Dear colleague,

The mean-square displacement of a step at a fixed point grows as a power of time, and the exponent depends on the route by which atoms move. I derive this law first. Then I invert it for readings on an Ag(111) step at 300 K, obtain the exponent, the stiffness and the mobility, and follow the errors of the readings into each of them.

## Amplitudes and relaxation rates

Take an isolated step in thermal equilibrium, with no deposition or evaporation. Let $y$ run along it, and let $x(y,t)$ be its displacement from its mean position, positive towards the lower terrace, so that adding atoms increases $x$. I treat the step as a continuous line of small slope, periodic over a length $L$. Its free energy exceeds that of the straight step by

$$F=\frac B2\int_0^L\left(\frac{\partial x}{\partial y}\right)^2dy,$$

where the stiffness $B$ is an energy per length. Write $x=\sum_q x_qe^{iqy}$, with $q=2\pi m/L$, $m$ a nonzero integer and $x_{-q}=x_q^*$. The pair $\pm q$ then carries the energy $LBq^2|x_q|^2$. The real and imaginary parts of $x_q$ are two quadratic degrees of freedom, so classical equipartition gives

$$\langle|x_q|^2\rangle=\frac{b}{Lq^2},\qquad b=\frac{k_BT}{B}.\tag{1}$$

Here $b$ is a length, and modes of different $|q|$ are independent Gaussian variables.

Let $\Omega$ be the area per surface atom. The chemical potential of a step atom, counted from that at a straight step, is $\mu=\Omega\,\delta F/\delta x=-\Omega B\,\partial^2x/\partial y^2$, or $\mu_q=\Omega Bq^2x_q$. I take all currents linear in $\mu$ and consider three routes, each acting alone.

**Attachment.** The terraces form a uniform reservoir, with which the step exchanges $\kappa$ atoms per unit length and time in each direction at equilibrium. The net loss is $\kappa\mu/k_BT$, so $\dot x_q=-\Omega\kappa\mu_q/k_BT$.

**Terrace diffusion.** On both sides the adatom density at the step has its local equilibrium value $\rho_0(1+\mu/k_BT)$, and on the terraces it follows the step quasi-statically, obeying Laplace's equation. The disturbance made by mode $q$ therefore decays as $e^{-|q|\xi}$ with the distance $\xi$ from the step. With the diffusion coefficient $D_t$, each side carries away $D_t\rho_0|q|\mu_q/k_BT$ atoms per unit length and time, so $\dot x_q=-2\Omega D_t\rho_0|q|\mu_q/k_BT$.

**Edge diffusion.** Mobile atoms of line density $c$ and diffusion coefficient $D$ carry the current $j=-(cD/k_BT)\,\partial\mu/\partial y$ along the step. Conservation of atoms requires $\dot x=-\Omega\,\partial j/\partial y$, so $\dot x_q=-\Omega cDq^2\mu_q/k_BT$.

Inserting $\mu_q$ gives in each case

$$\dot x_q=-M|q|^nx_q,\qquad M=\frac Kb.\tag{2}$$

The mobility $K$ is $\Omega^2\kappa$ for attachment ($n=2$), $2\Omega^2\rho_0D_t$ for terrace diffusion ($n=3$), and $\Omega^2cD$ for edge diffusion ($n=4$).

## The time correlation

Thermal agitation adds to (2) a Gaussian random force of zero mean, white in time, with the strength that maintains (1). The force at times $t>0$ is independent of $x_q(0)$. Multiplying the equation of motion by $x_q^*(0)$ and averaging therefore gives $\langle x_q(t)x_q^*(0)\rangle=\langle|x_q|^2\rangle e^{-M|q|^nt}$. The modes add independently, so

$$G(t)\equiv\langle[x(y,t)-x(y,0)]^2\rangle=\frac{2b}{L}\sum_q\frac{1-e^{-M|q|^nt}}{q^2}.\tag{3}$$

For $L\to\infty$ the sum over both signs of $q$ becomes $(L/\pi)\int_0^\infty dq$. Define the length $\ell(t)=(Mt)^{1/n}$ and substitute $v=q\ell$:

$$G(t)=\frac{2b\ell}{\pi}\int_0^\infty\frac{1-e^{-v^n}}{v^2}\,dv.$$

Integrate by parts. The boundary term vanishes at infinity, and at zero it behaves as $v^{n-1}$, which vanishes for $n>1$. What remains is $n\int_0^\infty v^{n-2}e^{-v^n}dv$, and the variable $v^n$ turns this into Euler's integral for $\Gamma(1-1/n)$. Thus

$$G(t)=\frac{2k_BT}{\pi B}\,\Gamma\!\left(1-\frac1n\right)(Mt)^{1/n}.\tag{4}$$

Attachment, terrace diffusion and edge diffusion give $t^{1/2}$, $t^{1/3}$ and $t^{1/4}$. The premises were an infinitely long, isolated, continuous step of small slope, thermal equilibrium, and a single relaxation law with $n>1$.

Equation (4) is unchanged when $b$ is multiplied by any factor and $M$ is divided by its $n$th power. A time record therefore cannot separate stiffness from mobility, and you need a second observable. I take the correlation along the step at equal times. From (1) and $\int_0^\infty(1-\cos v)\,v^{-2}dv=\pi/2$,

$$S(y)\equiv\langle[x(y,t)-x(0,t)]^2\rangle=\frac{2b}{\pi}\int_0^\infty\frac{1-\cos qy}{q^2}\,dq=b|y|.\tag{5}$$

This contains $b$ and is free of $M$ and $n$.

## The readings and their errors

The values below are made for this exercise and rounded as data are, so what follows from them belongs to the model and is no measurement on silver. A hat marks a measured mean square. The two positions that enter $\hat S$ are read simultaneously.

| $i$ | lag $t_i$ (s) | $\hat G_i$ (nm²) | separation $y_i$ (nm) | $\hat S_i$ (nm²) |
|---|---|---|---|---|
| 1 | 0.02 | 0.0605 | 2 | 0.0545 |
| 2 | 0.08 | 0.0791 | 4 | 0.0977 |
| 3 | 0.32 | 0.1081 | 8 | 0.1795 |
| 4 | 1.28 | 0.1479 | 16 | 0.3507 |
| 5 | 5.12 | 0.2011 | 32 | 0.6826 |

Let each position reading carry a Gaussian error of zero mean and unknown variance $\sigma^2$, independent of the step and of all other readings. A difference of two readings then gains the variance $2\sigma^2$, so the expected values of $\hat G$ and $\hat S$ exceed (4) and (5) by the constant $C=2\sigma^2$. I fit this offset separately in the two series.

Each entry is the mean of $N$ = 20000 independent squared differences, and different entries use independent samples. A Gaussian difference of variance $Y$ has the fourth moment $3Y^2$, so its square has the variance $2Y^2$. An entry $Y_i$ therefore has the standard error

$$s_i=Y_i\sqrt{2/N},$$

which is 1.0% of its value. I evaluate $s_i$ from the tabulated values and then hold it fixed, take the errors of these means as Gaussian, and propagate them to first order. The temperature and the lags are taken as free of error.

## The exponent

The logarithmic slope of $G+C$ is $(1/n)\,G/(G+C)$, which lies below $1/n$ for positive $C$. A line through the first and last time readings on logarithmic axes has the slope 0.217, and it is biased in this way.

Differences remove the offset. The lags satisfy $t_3=16t_1$ and $t_5=16t_3$. With $\Delta_1=\hat G_3-\hat G_1$ and $\Delta_2=\hat G_5-\hat G_3$, equation (4) predicts $\Delta_2/\Delta_1=16^{1/n}$, whatever $B$, $M$ and $C$ may be. The estimate of $z=1/n$ and its variation are

$$z=\frac{\ln(\Delta_2/\Delta_1)}{\ln16},\qquad \delta z\,\ln16=\frac{\delta\hat G_1}{\Delta_1}-\left(\frac1{\Delta_1}+\frac1{\Delta_2}\right)\delta\hat G_3+\frac{\delta\hat G_5}{\Delta_2}.$$

The middle reading enters both differences, so its two contributions add before squaring. The three readings are independent, and hence

$$s_z=\frac1{\ln16}\left[\frac{s_1^2}{\Delta_1^2}+s_3^2\left(\frac1{\Delta_1}+\frac1{\Delta_2}\right)^2+\frac{s_5^2}{\Delta_2^2}\right]^{1/2}.$$

The table gives $z$ = 0.242 ± 0.015. Since $|\delta n|=|\delta z|/z^2$, this means $n$ = 4.14 ± 0.26. The estimate lies within one standard error of $z=1/4$ and 6.0 standard errors below $z=1/3$.

## Straight-line fits

For a fixed $n$ both series have the form $Y_i=C+Pu_i$. In the time series $u_i=(t_i/t_1)^{1/n}$ and the slope is $P=G(t_1)$. In the spatial series $u_i=y_i$ and $P=b$. Take the weights $w_i=1/s_i^2$, put $W=\sum w_i$, let a bar denote the weighted mean, and put $Q=\sum w_i(u_i-\bar u)^2$. Setting the derivatives of $\chi^2=\sum w_i(Y_i-C-Pu_i)^2$ with respect to $C$ and $P$ to zero gives

$$P=\frac1Q\sum w_i(u_i-\bar u)Y_i,\qquad C=\bar Y-P\bar u,$$

and the minimum is $\chi^2=\sum w_i(Y_i-\bar Y)^2-P^2Q$.

Both $P$ and $\bar Y$ are linear in the readings. Summing the squared coefficients times $s_i^2$ gives them the variances $1/Q$ and $1/W$. Their covariance is proportional to $\sum w_i(u_i-\bar u)$, which is zero. Therefore

$$s_P^2=\frac1Q,\qquad s_C^2=\frac1W+\frac{\bar u^2}{Q}.\tag{6}$$

The three candidate laws fit the time series as follows.

| route | $n$ | $G(t_1)$ (nm²) | $C$ (nm²) | $\chi^2$ |
|---|---|---|---|---|
| attachment | 2 | 0.0102 | 0.0557 | 338.8 |
| terrace diffusion | 3 | 0.0275 | 0.0346 | 44.5 |
| edge diffusion | 4 | 0.0473 | 0.0130 | 2.2 |

With five points and two linear parameters, the minimum under the correct law follows the chi-square distribution with three degrees of freedom. The probability of exceeding a given value is $\Gamma(3/2,\chi^2/2)/\Gamma(3/2)$, with the upper incomplete gamma function in the numerator. It is 0.53 for $n=4$ and 1 × 10⁻⁹ for $n=3$, and it is smaller still for $n=2$. Of the three routes the readings thus select edge diffusion, and the results below that use the time series are conditional on $n=4$.

The fitted curves for attachment and terrace diffusion bend too strongly, passing above the first and last readings and below the three between, while the curve for edge diffusion follows all five. The figure shows $C+G(t_1)(t/t_1)^{1/n}$ against the lag on logarithmic axes, each curve with its own $G(t_1)$ and $C$ from the table. In judging the gaps, recall that each reading has a standard error of only 1.0%.

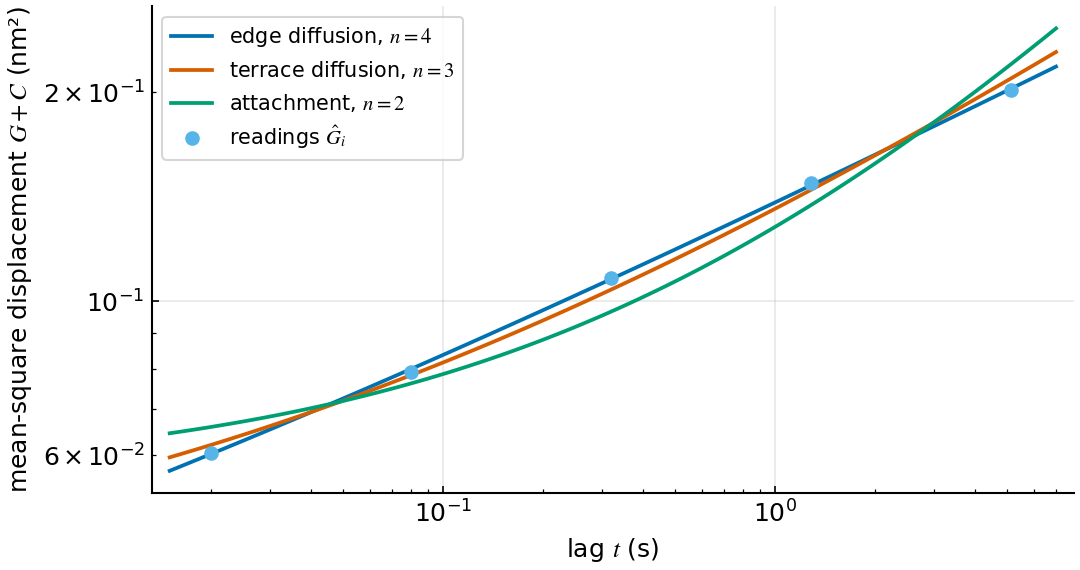

Write $A=G(t_1)$ for this fit. Equation (6) gives $A$ = (0.04731 ± 0.00055) nm². The spatial series gives $b$ = (0.02101 ± 0.00015) nm, with $\chi^2$ = 2.0.

The offset is (0.0130 ± 0.0009) nm² in the time series and (0.0127 ± 0.0007) nm² in the spatial series. The two differ by less than the standard error of their difference, which is consistent with a common reading error. From the first, $\sigma=\sqrt{C/2}$ = (0.081 ± 0.003) nm, where $\delta\sigma/\sigma=\delta C/2C$.

## Stiffness and mobility

Solving (1), (2) and (4) with $n=4$ gives

$$B=\frac{k_BT}{b},\qquad M=\frac1{t_1}\left[\frac{\pi A}{2\Gamma(3/4)\,b}\right]^4,\qquad K=Mb.\tag{7}$$

The logarithmic variations are

$$\delta\ln B=-\delta\ln b,\quad \delta\ln M=4\,\delta\ln A-4\,\delta\ln b,\quad \delta\ln K=4\,\delta\ln A-3\,\delta\ln b.$$

Let $e$ denote a relative statistical standard error. The fits give $e_A$ = 1.17% and $e_b$ = 0.72%, and these errors are independent because the two series are. Hence

$$e_B=e_b,\qquad e_M=4\sqrt{e_A^2+e_b^2},\qquad e_K=\sqrt{16e_A^2+9e_b^2}.$$

The time series supplies the fraction $16e_A^2/e_K^2$ = 83% of the statistical variance of $K$.

Your length scales bring a second kind of error, shared by all entries. Suppose that displacements across the step are read too large by a factor $\lambda_x$, and distances along it by a factor $\lambda_y$. All mean squares and their standard errors are multiplied by $\lambda_x^2$, so $z$ and the values of $\chi^2$ are unchanged, and the quality of the fits cannot reveal the fault. The slopes change as $A\to\lambda_x^2A$ and $b\to\lambda_x^2b/\lambda_y$, and (7) gives

$$B\to\frac{\lambda_y}{\lambda_x^2}B,\qquad M\to\lambda_y^4M,\qquad K\to\lambda_x^2\lambda_y^3K.$$

For the exercise, let the two factors scatter independently about unity with standard deviations $\epsilon_x$ = 2% and $\epsilon_y$ = 2%. The relative calibration errors of $B$, $M$ and $K$ are then $(4\epsilon_x^2+\epsilon_y^2)^{1/2}$, $4\epsilon_y$ and $(4\epsilon_x^2+9\epsilon_y^2)^{1/2}$. I take them as independent of the statistical errors and add the two in quadrature.

| parameter | value | statistical | calibration | total |
|---|---|---|---|---|
| $B$ | 1.23 eV/nm | 0.7% | 4.5% | 4.5% |
| $M$ | 3470 nm⁴/s | 5.5% | 8.0% | 9.7% |
| $K$ | 72.9 nm⁵/s | 5.2% | 7.2% | 8.9% |

Calibration is the larger contribution for all three. The statistical errors fall as $N^{-1/2}$, so more samples would bring the total error of $K$ towards 7.2% and no lower.

The statistical errors of $B$ and $K$ are correlated, because both contain $b$. The covariance of their logarithms is $3e_b^2$, and the correlation coefficient is $3e_b/e_K$ = 0.42. You need it when you combine them: in $K/B^3$ the variation of $b$ cancels, leaving the relative statistical error $4e_A$ = 4.7%.

The fourth power in (7) also magnifies an omitted offset. A time fit forced through the origin has the slope

$$A_0=\frac{\sum w_iu_i\hat G_i}{\sum w_iu_i^2}=A+\frac{CW\bar u}{Q+W\bar u^2}.$$

At the same $b$ it would raise the mobility by the factor $(A_0/A)^4$ = 1.72.

## Consequences of the inferred values

The length $\ell(t)$ runs from 2.89 nm at the shortest lag to 11.5 nm at the longest. By (5), the root-mean-square slope over the shorter length is $\sqrt{b/\ell}$ = 0.085. For an assumed step length $L$ = 200 nm, the discrete sum (3) agrees with (4) at the longest lag to better than one part in $10^4$.

The mobility contains $c$ and $D$ through their product, so these readings cannot separate the number of mobile atoms from their speed. They do fix a hop rate in a lattice model. Take a close-packed step on a triangular lattice with an assumed neighbour distance $a$ = 0.3 nm, so that $\Omega=\sqrt3\,a^2/2$. Let independent mobile atoms occupy a fraction $\theta$ of the edge sites, each hopping by $\pm a$ at the total rate $f$. Then $c=\theta/a$ and $D=a^2f/2$, and the number of hops per edge site and unit time, $\nu=\theta f$, obeys

$$K=\tfrac38a^5\nu.$$

The model's value is $\nu$ = 8.0 × 10⁴ s⁻¹. Since $\delta\ln\nu=\delta\ln K-5\,\delta\ln a$, it carries the relative error of $K$ and five times any relative error in the assumed $a$.

Finally, (2) makes a prediction that you can test on a single Fourier mode. At the wavelength $\Lambda$ its autocorrelation decays exponentially, with the time constant

$$\tau=\frac1M\left(\frac{\Lambda}{2\pi}\right)^4.$$

If you measure $\Lambda$ with the same scale as the separations $y_i$, the factor $\lambda_y^4$ cancels between $\Lambda^4$ and $M$, and the relative error of $\tau$ is $e_M$. For $\Lambda$ = 50 nm the prediction is $\tau$ = (1.16 ± 0.06) s, and halving the wavelength divides it by 16.

With best regards,
your colleague in theory